Dear colleague,

How does the precision of the gain of your 2048-pixel linear CCD respond when one condition of the measurement changes? Write the reading of pixel $i$ in frame $k$ as
\begin{equation}
y_{ik}=o_i+K\,(n_{ik}+r_{ik}),
\end{equation}
where $o_i$ is a fixed offset and $K$ the gain in digital numbers per electron, common to all $N$ pixels. The electron count $n_{ik}$ is Poisson distributed with mean $\mu(1+p_i)$; the fixed pattern $p_i$ has zero mean and mean square $s^2$ along the line. The read noise $r_{ik}$ is Gaussian with zero mean and variance $\sigma^2$. All counts and read noises are independent, and the model has no saturation, dark current or rounding.

From two equal flats form
\begin{equation}
V=\frac{1}{N}\sum_{i=1}^{N}\frac{d_i^2}{2},\qquad d_i=y_{i1}-y_{i2}.
\end{equation}
Offset and pattern cancel, so $d_i$ has zero mean. Each Poisson cumulant equals the mean count, so $d_i$ has variance $\kappa_2=2[\mu(1+p_i)+\sigma^2]K^2$ and fourth cumulant $\kappa_4=2\mu(1+p_i)K^4$. Summing $\langle d_i^2\rangle=\kappa_2$ and $\mathrm{Var}(d_i^2)=2\kappa_2^2+\kappa_4$ over the line gives
\begin{equation}
\langle V\rangle=K^2(\mu+\sigma^2),\qquad
\mathrm{Var}\,V=\frac{2}{N}\left[(\mu+\sigma^2)^2+\mu^2s^2+\frac{\mu}{4}\right]K^4.
\end{equation}
Thus $V$ estimates the temporal variance free of fixed pattern. For Gaussian noise of equal variance in all pixels, the last two terms in the bracket are absent and the relative standard error of $V$ is $\sqrt{2/N}$.

Two dark frames likewise give $V_0$, with mean $K^2\sigma^2$ and variance $2\sigma^4K^4/N$. Let $S$ be the mean reading of the flats minus that of the darks, so that $\langle S\rangle=K\mu$, and estimate the gain by $\hat K=(V-V_0)/S$. Here $\mathrm{Var}\,S=K^2(\mu/2+\sigma^2)/N$, the third Poisson cumulant gives $\mathrm{Cov}(V,S)=K^3(\mu/2)/N$, and $V_0$ is uncorrelated with both. For $\mathrm{Var}\,S\ll\langle S\rangle^2$ we linearise the quotient, and the relative standard error $\epsilon$ of $\hat K$ obeys
\begin{equation}
\epsilon^2=\frac{\mathrm{Var}\,V+\mathrm{Var}\,V_0}{K^4\mu^2}
+\frac{\mathrm{Var}\,S}{K^2\mu^2}-\frac{2}{K^3\mu^2}\operatorname{Cov}(V,S).
\end{equation}
With $x=\sigma^2/\mu$ this becomes
\begin{equation}\label{eq:err}
\epsilon^2=\frac{2}{N}\left[(1+x)^2+x^2+s^2+\frac{x}{2\mu}\right].
\end{equation}
In the shot-noise limit $x\to0$, with $s^2\ll1$, the gain inherits the error $\sqrt{2/N}$, here 3.12\%.

Our reference exposure is $\mu=20000$ electrons, with an assumed read noise of $\sigma=20$ electrons and an assumed pattern of $s=1\%$. For this model $x=0.020$ and $\epsilon=3.19\%$.

\textbf{Use a quarter of the line.} Since $V$ averages independent terms, a quarter as many should double the error. With $N=512$ and the same $\mu$ and $s$, Eq.~\eqref{eq:err} gives 6.38\%.

\textbf{Change the light.} The scatter of $V$ scales as $\mu+\sigma^2$ and the wanted difference $V-V_0$ as $\mu$, so for small $x$ the error carries a factor $1+x$. Doubling the light should therefore lower $\epsilon$ by a fraction near $x/2$, or 1.0\% of its value. Equation~\eqref{eq:err} gives $\epsilon=3.16\%$, a fractional fall of 0.994\%. No exposure takes $\epsilon$ below $\sqrt{2/N}$, because the bracket is at least one.

In dim light we subtract two nearly equal variances, each scattering in proportion to $\sigma^2$, so the error should rise towards $2x/\sqrt N$. At $\mu=100$ electrons, where $x=4.0$, this estimate is 17.7\%, and Eq.~\eqref{eq:err} gives 20.0\%.

\textbf{Bin four pixels before readout.} Suppose that the charges add and that each packet is read once with unchanged $\sigma$. Then $N$ and $x$ both fall fourfold. In bright light the loss of samples should double the error; in dim light, where $\epsilon\propto x/\sqrt N$, binning should halve it. For $s=0$ and $\mu\gg1$, Eq.~\eqref{eq:err} gives
\begin{equation}
\frac{\epsilon_{\mathrm{bin}}^2}{\epsilon^2}=\frac{8+4x+x^2}{2+4x+4x^2}.
\end{equation}
The error is multiplied by 1.97 at the reference exposure and by 0.698 at the dim one. The response changes sign at $x=\sqrt{2}$, so binning helps below 283 electrons per unbinned pixel.

The binned and unbinned errors cross at this exposure, as you can see in the plot of both against $\mu$ for $N=2048$, $\sigma=20$ electrons and $s=0$. In dimmer light the unbinned error climbs more steeply, and binning wins. In bright light it settles on the floor $\sqrt{2/N}$ of 3.12\%, while the binned error levels off at twice that value, 6.25\%.

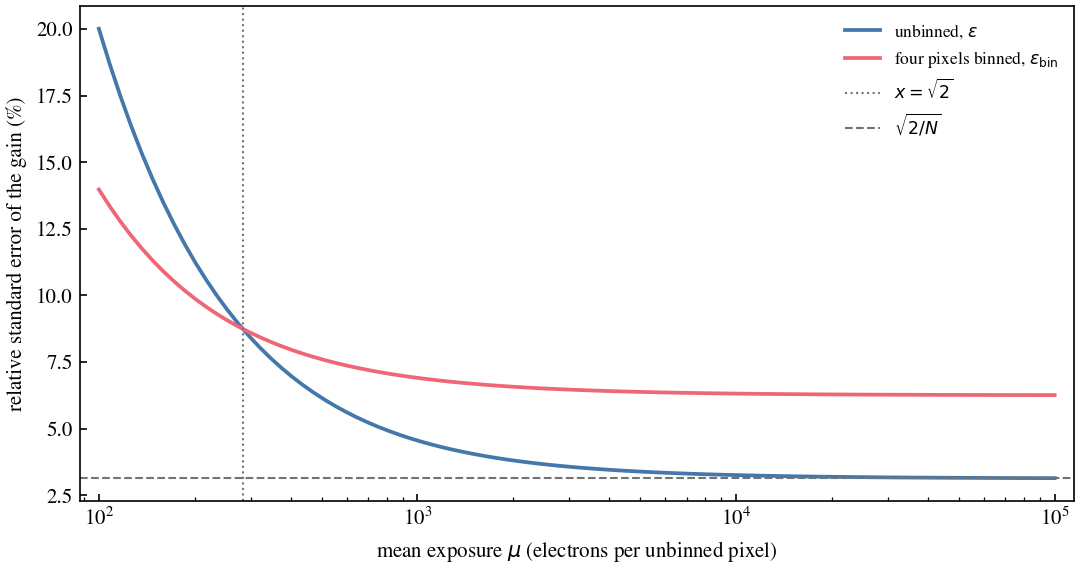

\textbf{Strengthen the fixed pattern.} The mean of $V$ is linear in the pixel variances, so bright and dark pixels compensate. Its variance is quadratic in them, so the error should grow. For $x\ll1$ and $s^2\ll1$ it should do so by a fraction near half the increase in $s^2$. Raising $s$ to an assumed 10\% at the reference exposure should thus raise $\epsilon$ by 0.49\% of its value; Eq.~\eqref{eq:err} gives 0.47\%.

\textbf{Let the lamp drift.} Give the two flats exposures $\mu(1\pm\delta/2)$. The difference acquires the mean $K\mu\delta(1+p_i)$, which enters $V$ squared. The gain should therefore come out too high for either sign of $\delta$, by a fraction of order $(\mu\delta)^2/\mu$. The variance of $d_i$ and the mean of $S$ are unchanged, so
\begin{equation}
\frac{\langle\hat K\rangle-K}{K}=\frac{\mu\delta^2}{2}\,(1+s^2).
\end{equation}
At the reference exposure, $\delta=0.5\%$ gives a bias of 25.0\%, and the bias equals the reference error $\epsilon$ at $|\delta|=0.179\%$. If you subtract the line average $\bar d$ and use $\sum_i(d_i-\bar d)^2/[2(N-1)]$ in place of $V$, the temporal part keeps its expectation and the uniform part of the drift drops out. The factor $1+s^2$ becomes $s^2N/(N-1)$, and the same drift leaves a bias of 0.0025\%.

With best regards